# Electron temperature from global particle balance in a cylinder

In a steady electropositive discharge without volume recombination, ions are created in the volume as fast as they are lost to the walls. Under the premises below, both rates are proportional to the plasma density, so the density cancels from the balance. What remains is an equation for the electron temperature, and the absorbed power sets the density.

## Premises and conventions

SI units are used. The electron temperature $T_e$ is written as an energy, with Boltzmann's constant absorbed, while the gas temperature $T_g$ is in kelvin. The elementary charge is $e$, the electron mass $m$ and the ion mass $M$.

1. **Geometry.** The plasma is steady and fills the cylinder $0\le r\le R$, $-L/2\le z\le L/2$. The sheaths are given zero thickness, so the sheath edge lies on the surface of this cylinder.
2. **Charged species.** There are electrons and one species of singly charged positive ion, and no negative ions. The plasma is quasineutral, with a common density $n(r,z)$.
3. **Gas.** The neutral atoms have a uniform density $n_g=p/(k_BT_g)$ at pressure $p$. This density is held fixed when the power changes.
4. **Creation and loss.** The electrons are Maxwellian with a uniform $T_e$. Ions are created by single electron impacts on ground-state atoms, which are treated as at rest. There is no volume recombination, and every ion that reaches a sheath is lost.
5. **Sheath edge.** The ions are cold and cross the sheath edge with a normal velocity equal to the Bohm speed, $u_B=\sqrt{T_e/M}$. This is the Bohm criterion taken as an equality.
6. **Transport.** There is no magnetic field, and the electrons follow the Boltzmann relation. Ion inertia is dropped, so the electric force on an ion with drift velocity $\mathbf u$ balances a friction force $-M\nu\mathbf u$. The friction frequency is $\nu=n_gK_m$, with a constant coefficient $K_m$.
7. **Energy.** All absorbed power is spent at a mean cost $\varepsilon_T$ per electron–ion pair created and lost. This cost includes the collisional losses and the energy carried to the walls. It may depend on $T_e$ but not on $n$.

Premises 1–5 give the balance equation. Premise 6 supplies the density profile, and premise 7 connects the density to the power.

## Step 1: Integrate the continuity equation

By premise 4, the number of ions created per unit volume and time is $K_{iz}n_gn$. The rate coefficient $K_{iz}(T_e)$ is the Maxwellian average of the ionisation cross section times the electron speed. With no volume loss, the steady continuity equation for the ion flux $\boldsymbol\Gamma=n\mathbf u$ is

$$\nabla\cdot\boldsymbol\Gamma=K_{iz}n_gn. \tag{1}$$

Integrate this over the volume $V=\pi R^2L$. On the right, $K_{iz}$ and $n_g$ are uniform and come out of the integral. On the left, the divergence theorem gives the outward flux through the surface, which is $nu_B$ at each point by premise 5. Hence

$$u_B\oint n\,dA=K_{iz}n_g\bar nV,\qquad \bar n=\frac1V\int n\,dV. \tag{2}$$

The surface consists of two end discs of total area $2\pi R^2$ and a side wall of area $2\pi RL$. Let $\bar n_L$ be the sheath-edge density averaged over the discs, and $\bar n_R$ the same average over the side wall. Define the edge ratios

$$h_L=\frac{\bar n_L}{\bar n},\qquad h_R=\frac{\bar n_R}{\bar n}. \tag{3}$$

Both ratios refer to the **volume-averaged** density. With them, equation (2) becomes

$$\bar n\,u_B\left(2\pi R^2h_L+2\pi RL\,h_R\right)=K_{iz}n_g\bar n\,\pi R^2L. \tag{4}$$

## Step 2: Cancel the density

The bracket in equation (4) is an effective loss area, $A_{\rm eff}=2\pi R(Rh_L+Lh_R)$. A discharge has $\bar n>0$, so we may divide by $\bar n\,u_Bn_gV$. With the effective size $d_{\rm eff}=V/A_{\rm eff}$, the result is

$$\boxed{\frac{K_{iz}(T_e)}{u_B(T_e)}=\frac{1}{n_gd_{\rm eff}},\qquad d_{\rm eff}=\frac{RL}{2\,(Rh_L+Lh_R)}} \tag{5}$$

Equivalently, the ionisation frequency per electron, $n_gK_{iz}$, equals the wall-loss frequency per ion, $u_B/d_{\rm eff}$. The end and side losses add, because

$$\frac1{d_{\rm eff}}=\frac{2h_L}{L}+\frac{2h_R}{R}. \tag{6}$$

The density could still enter equation (5) through $h_L$ and $h_R$. The next step shows that it does not.

## Step 3: Find the edge ratios

The Boltzmann relation $n\propto\exp(e\phi/T_e)$, with $\phi$ the electrostatic potential, gives the field $\mathbf E=-\nabla\phi=-(T_e/e)\nabla n/n$. Inserting it in the ion force balance $e\mathbf E=M\nu\mathbf u$ gives

$$\boldsymbol\Gamma=-D\nabla n,\qquad D=\frac{T_e}{M\nu}=u_B\ell,\qquad \ell=\frac{u_B}{\nu}. \tag{7}$$

Here $D$ is the ambipolar diffusion coefficient, and $\ell$ is the distance covered at the Bohm speed in one friction time. Substitute this flux in equation (1), and set its outward component equal to $nu_B$ at the boundary. With $\hat{\mathbf s}$ the outward unit normal,

$$-D\nabla^2n=n_gK_{iz}\,n,\qquad -\ell\,\hat{\mathbf s}\cdot\nabla n=n\ \text{ on the surface}. \tag{8}$$

This is a linear, homogeneous eigenvalue problem. Separation of variables gives a solution that is regular on the axis and even in $z$,

$$n=n_0\,J_0\!\left(\frac{\chi r}{R}\right)\cos\!\left(\frac{2\theta z}{L}\right), \tag{9}$$

where $J_k$ denotes the Bessel function of the first kind of order $k$, and $n_0$ is the central density. Using $J_0'=-J_1$, the boundary conditions at $z=\pm L/2$ and at $r=R$ become

$$\theta\tan\theta=\frac{L}{2\ell},\qquad \frac{\chi J_1(\chi)}{J_0(\chi)}=\frac{R}{\ell}. \tag{10}$$

The function $\theta\tan\theta$ rises from zero to infinity on $0<\theta<\pi/2$. The function $\chi J_1/J_0$ does the same on $0<\chi<j_{0,1}$, where $j_{0,1}$ is the first zero of $J_0$, since its derivative $\chi(J_0^2+J_1^2)/J_0^2$ is positive. Each condition therefore has one root in its interval, and with these roots the profile (9) is positive throughout the cylinder.

The Laplacian with the boundary condition in (8) is self-adjoint. An eigenfunction with a different eigenvalue is therefore orthogonal to this positive one and has to change sign, so it cannot be a density. The positive eigenfunction belongs to the lowest eigenvalue, which is nondegenerate on a connected domain. Equation (9) is thus the density profile, up to the factor $n_0$.

The average of the cosine over the length is $\sin\theta/\theta$. The average of the Bessel factor over the cross section is $2J_1(\chi)/\chi$, which follows from $(xJ_1)'=xJ_0$. The three mean densities are then

$$\bar n=n_0\frac{2J_1(\chi)}{\chi}\frac{\sin\theta}{\theta},\qquad \bar n_L=n_0\frac{2J_1(\chi)}{\chi}\cos\theta,\qquad \bar n_R=n_0J_0(\chi)\frac{\sin\theta}{\theta}.$$

Forming the ratios (3) and using the conditions (10) gives

$$h_L=\theta\cot\theta=\frac{2\ell\theta^2}{L},\qquad h_R=\frac{\chi J_0(\chi)}{2J_1(\chi)}=\frac{\ell\chi^2}{2R}. \tag{11}$$

The amplitude $n_0$ has cancelled. The edge ratios are fixed by $L/\ell$ and $R/\ell$, so they depend on $T_e$, $n_g$ and the dimensions, but not on the plasma density.

Inserting (11) in (6), and using $D=u_B\ell$, turns the balance (5) into

$$n_gK_{iz}=\frac{u_B}{d_{\rm eff}}=D\left(\frac{4\theta^2}{L^2}+\frac{\chi^2}{R^2}\right). \tag{12}$$

Direct substitution of the profile (9) in the differential equation (8) gives the same relation. The global balance is therefore the eigenvalue condition of the local problem.

## Step 4: Evaluate the rate coefficient

Solving for $T_e$ requires a cross section. We assume a model of Thomson's form, with threshold $\varepsilon_{iz}$ and scale $\sigma_0$. It vanishes for electron energies $\varepsilon<\varepsilon_{iz}$, and above threshold it is

$$\sigma(\varepsilon)=\sigma_0\,\frac{\varepsilon_{iz}}{\varepsilon}\left(1-\frac{\varepsilon_{iz}}{\varepsilon}\right). \tag{13}$$

The normalised Maxwellian energy distribution is $2\sqrt{\varepsilon/\pi}\,T_e^{-3/2}\exp(-\varepsilon/T_e)$, and the electron speed is $\sqrt{2\varepsilon/m}$. Multiplying both by $\sigma$ and integrating gives

$$K_{iz}=\frac{\bar v}{T_e^2}\int_{\varepsilon_{iz}}^\infty\sigma(\varepsilon)\,\varepsilon\exp\!\left(-\frac{\varepsilon}{T_e}\right)d\varepsilon,\qquad \bar v=\sqrt{\frac{8T_e}{\pi m}}.$$

Put $t=\varepsilon/\varepsilon_{iz}$ and $b=\varepsilon_{iz}/T_e$, and integrate once by parts. The boundary term vanishes at both limits, leaving

$$K_{iz}=\sigma_0\bar v\,b^2\int_1^\infty\left(1-\frac1t\right)\exp(-bt)\,dt=\sigma_0\bar v\,b\,E_2(b), \tag{14}$$

where $E_2(b)=\int_1^\infty t^{-2}\exp(-bt)\,dt$ is the exponential integral of order two.

## Step 5: Show that the balance fixes the temperature

Divide equation (12) by $n_gT_e$, and insert (14) together with $D=T_e/(Mn_gK_m)$:

$$\sigma_0\sqrt{\frac{8}{\pi m\,\varepsilon_{iz}}}\;b^{3/2}E_2(b)=\frac{1}{MK_m}\left[\frac{4\theta^2}{(n_gL)^2}+\frac{\chi^2}{(n_gR)^2}\right]. \tag{15}$$

The temperature dependence of the left side follows from

$$\frac{d}{db}\left[b^{3/2}E_2(b)\right]=\sqrt b\int_1^\infty\left(\frac32-bt\right)\frac{\exp(-bt)}{t^2}\,dt.$$

For $b\ge3/2$ the integrand is negative at every $t>1$. The left side of (15) therefore increases with $T_e$ on the interval $0<T_e\le2\varepsilon_{iz}/3$. It tends to zero as $T_e\to0$, because $E_2(b)\le\exp(-b)$.

On the right side, raising $T_e$ raises $\ell$, which lowers both $\theta$ and $\chi$ through (10). The right side thus decreases with $T_e$, starting from a positive limit in which $\theta=\pi/2$ and $\chi=j_{0,1}$.

An increasing and a decreasing function cross at most once. Equation (15) consequently has **at most one root** in $0<T_e\le2\varepsilon_{iz}/3$. By continuity, that root exists if the left side exceeds the right at the upper end of the interval. We take this root as the operating point.

The right sides of (10) equal $n_gLK_m/(2u_B)$ and $n_gRK_m/u_B$. For a given gas, the dimensions and the gas density thus enter (15) through the products $n_gR$ and $n_gL$. Doubling both dimensions while halving $n_g$ leaves $T_e$ unchanged.

## Step 6: Let the power set the density

Pairs are lost at the rate $\bar n\,u_BA_{\rm eff}$, the left side of equation (4). By premise 7 the absorbed power is $P_{\rm abs}=\varepsilon_T\bar n\,u_BA_{\rm eff}$, so

$$\bar n=\frac{P_{\rm abs}\,d_{\rm eff}}{\varepsilon_T\,u_BV}. \tag{16}$$

Equations (10) and (15) determine $T_e$, and they contain neither $\bar n$ nor $P_{\rm abs}$. **Under premises 1–7, the electron temperature is independent of the absorbed power.** The quantities $u_B$, $d_{\rm eff}$ and $\varepsilon_T$ are then independent of power as well, and equation (16) makes the mean density proportional to $P_{\rm abs}$.

## Numerical illustration: atomic hydrogen for surface cleaning

Consider a model cleaning chamber of radius 15 cm and length 10 cm, filled with hydrogen atoms at 20 mTorr. The model gas contains no molecules, and the ions are protons. The following parameters are assumed, so the results are those of the model:

- The gas temperature $T_g$ is 600 K.
- The friction coefficient $K_m$ is 5 × 10⁻¹⁵ m³/s.
- The threshold $\varepsilon_{iz}$ is the Rydberg energy, 13.6 eV.
- The cross-section scale is $\sigma_0=4\pi a_0^2$, with $a_0$ the Bohr radius, which is 3.52 × 10⁻²⁰ m².
- The cost per pair $\varepsilon_T$ at the operating point is 80 eV.

These give a gas density of 3.22 × 10²⁰ m⁻³ and a friction frequency of 1.61 × 10⁶ s⁻¹. At $T_e=2\varepsilon_{iz}/3$, which is 9.07 eV, the left side of (15) is 6.21 times the right side. The root therefore exists, and solving (10) and (15) together gives the following values.

| Quantity | Value |
|---|---|
| Electron temperature $T_e$ | 3.40 eV |
| Bohm speed $u_B$ | 1.81 × 10⁴ m/s |
| Friction length $\ell$ | 1.12 cm |
| Axial root $\theta$ | 1.29 |
| Radial root $\chi$ | 2.23 |
| End ratio $h_L$ | 0.373 |
| Side ratio $h_R$ | 0.187 |
| Effective size $d_{\rm eff}$ | 10.1 cm |
| Rate coefficient $K_{iz}$ | 5.58 × 10⁻¹⁶ m³/s |

In equation (5), the ratio $K_{iz}/u_B$ is 3.09 × 10⁻²⁰ m², and $1/(n_gd_{\rm eff})$ is 3.09 × 10⁻²⁰ m². By equation (6), the end discs receive a fraction $2h_Ld_{\rm eff}/L$ of the ions, which is 0.750.

Equation (16) gives a mean density of 1.84 × 10¹⁶ m⁻³ at an absorbed power of 300 W, and 5.53 × 10¹⁶ m⁻³ at 900 W. The corresponding mean ion fluxes to an end disc, $h_L\bar n\,u_B$, are 1.24 × 10²⁰ m⁻² s⁻¹ and 3.72 × 10²⁰ m⁻² s⁻¹. Tripling the power triples the ion flux to a surface placed there, while the electron temperature stays at 3.40 eV.

The pressure $p$, unlike the power, does change $T_e$, as the figure shows by solving (10) and (15) for this chamber and for one twice as large in both dimensions, with $T_g$ held at 600 K and the same $K_m$ and cross section. The temperature falls as the pressure rises, but much less than in inverse proportion, because $K_{iz}$ depends steeply on $T_e$. The larger chamber reaches each temperature at half the pressure, since the gas density and the dimensions enter only through $n_gR$ and $n_gL$.

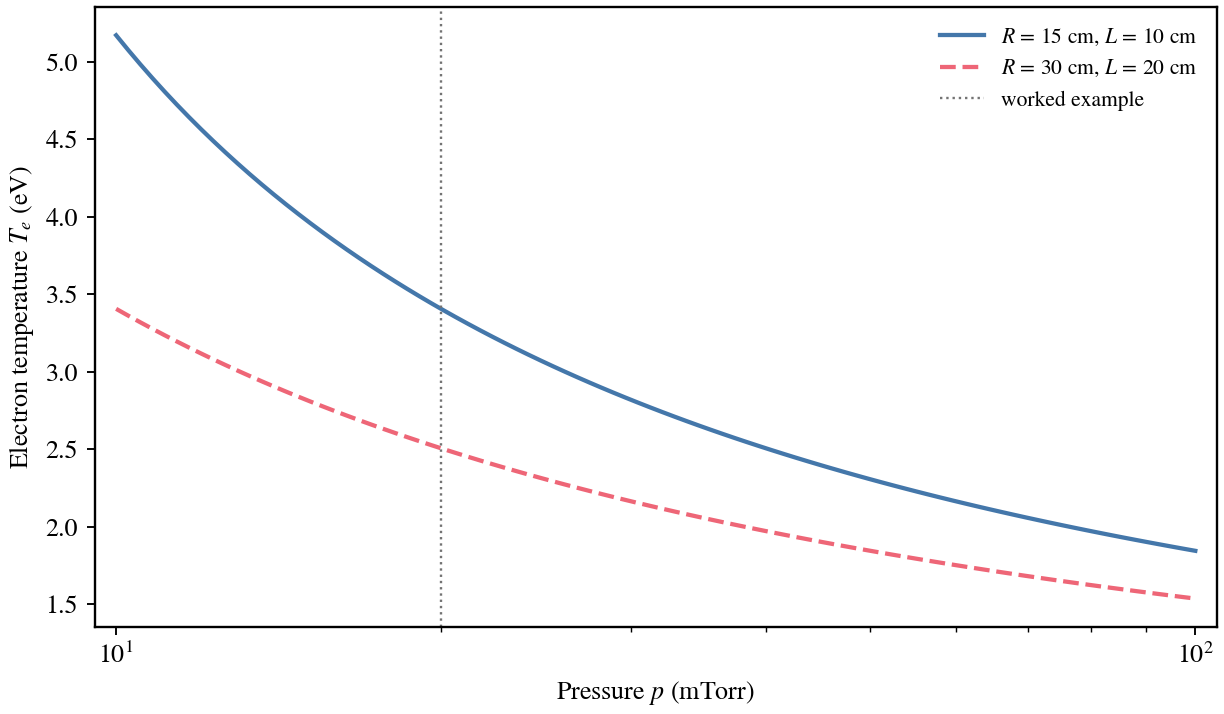

